Confining electrons to a thin film lowers their density at a given gate voltage, so the threshold rises. We calculated this shift $\Delta V$ at 300 K for an undoped double-gate silicon film, relative to a classical film of the same thickness $t$, assuming a flat potential, hard walls, parabolic bands and few electrons. The natural length is the thermal wavelength $\lambda = h/\sqrt{2\pi m_z m_e kT}$, where $m_z$ is the mass across the film in units of the electron mass $m_e$.

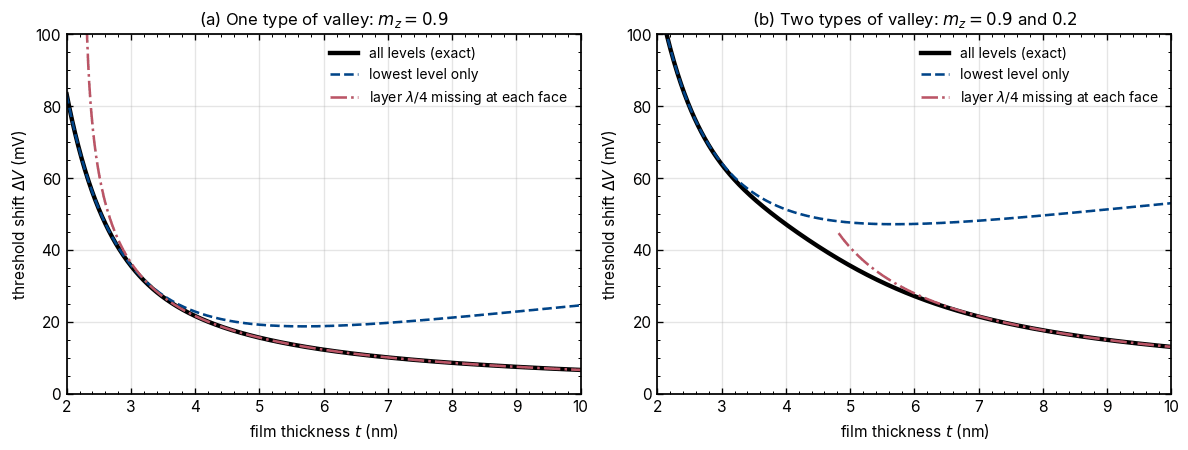

**Figure 1.** Calculated threshold shift against film thickness. (a) Hypothetical film with only the heavy valleys, $m_z = 0.9$. (b) Silicon with all six valleys: two with $m_z = 0.9$ and four with $m_z = 0.2$. Black: all levels. Blue dashed: lowest level only. Red dash-dotted: classical film lacking a layer $\lambda/4$ at each face, with $\lambda$ taken separately for each valley type.

The dashed curve in Fig. 1a introduces a single level, of energy $E_1 \propto 1/t^2$. Its shift, $e\Delta V = E_1 + kT\ln(t/\lambda)$, contains a falling energy and a rising logarithm: the classical film gains states as it thickens, while one level does not. The two slopes cancel where $E_1 = kT/2$, or $t = \lambda\sqrt{\pi/2}$. Dividing the thickness at the dashed minimum by 1.25 therefore gives $\lambda \approx 4.5$ nm. The black curve adds the higher levels, which remove the upturn. From about 3.5 nm it coincides with the dash-dotted curve: the film acts as a classical one thinner by a fixed amount. At 3.5 nm the lowest level alone nearly suffices for this; in thicker films the higher levels, as they fill, keep the missing thickness constant. The missing fraction is $1 - e^{-e\Delta V/kT}$, with $kT/e = 25.9$ mV. The black curve at the right edge gives about 0.23 of 10 nm, or 1.1 nm per face, in agreement with $\lambda/4$.

Figure 1b adds the light valleys. The dashed curve keeps its shape and the position of its minimum, because the lowest level is still a heavy-valley one, but it moves up by $(kT/e)\ln 3 \approx 28$ mV: the classical reference now includes all six valleys, and only a third of its electrons are in the heavy pair. In the thinnest films the black curve follows it, so the light valleys are almost empty. As the film thickens they fill, and black drops away from dashed. The dash-dotted curve starts where the two missing layers of the light valleys would just meet, at $t = \lambda/2$; its left end thus gives the light-valley wavelength, about twice the heavy one, as $\lambda \propto m_z^{-1/2}$ requires. At the right edge, the same conversion of the black curve gives an average loss of 2.0 nm per face. The hard walls make these shifts upper estimates with respect to wave penetration: a 3 eV oxide barrier (mass 0.5) lowers the 5 nm value in (b) by about 8 mV.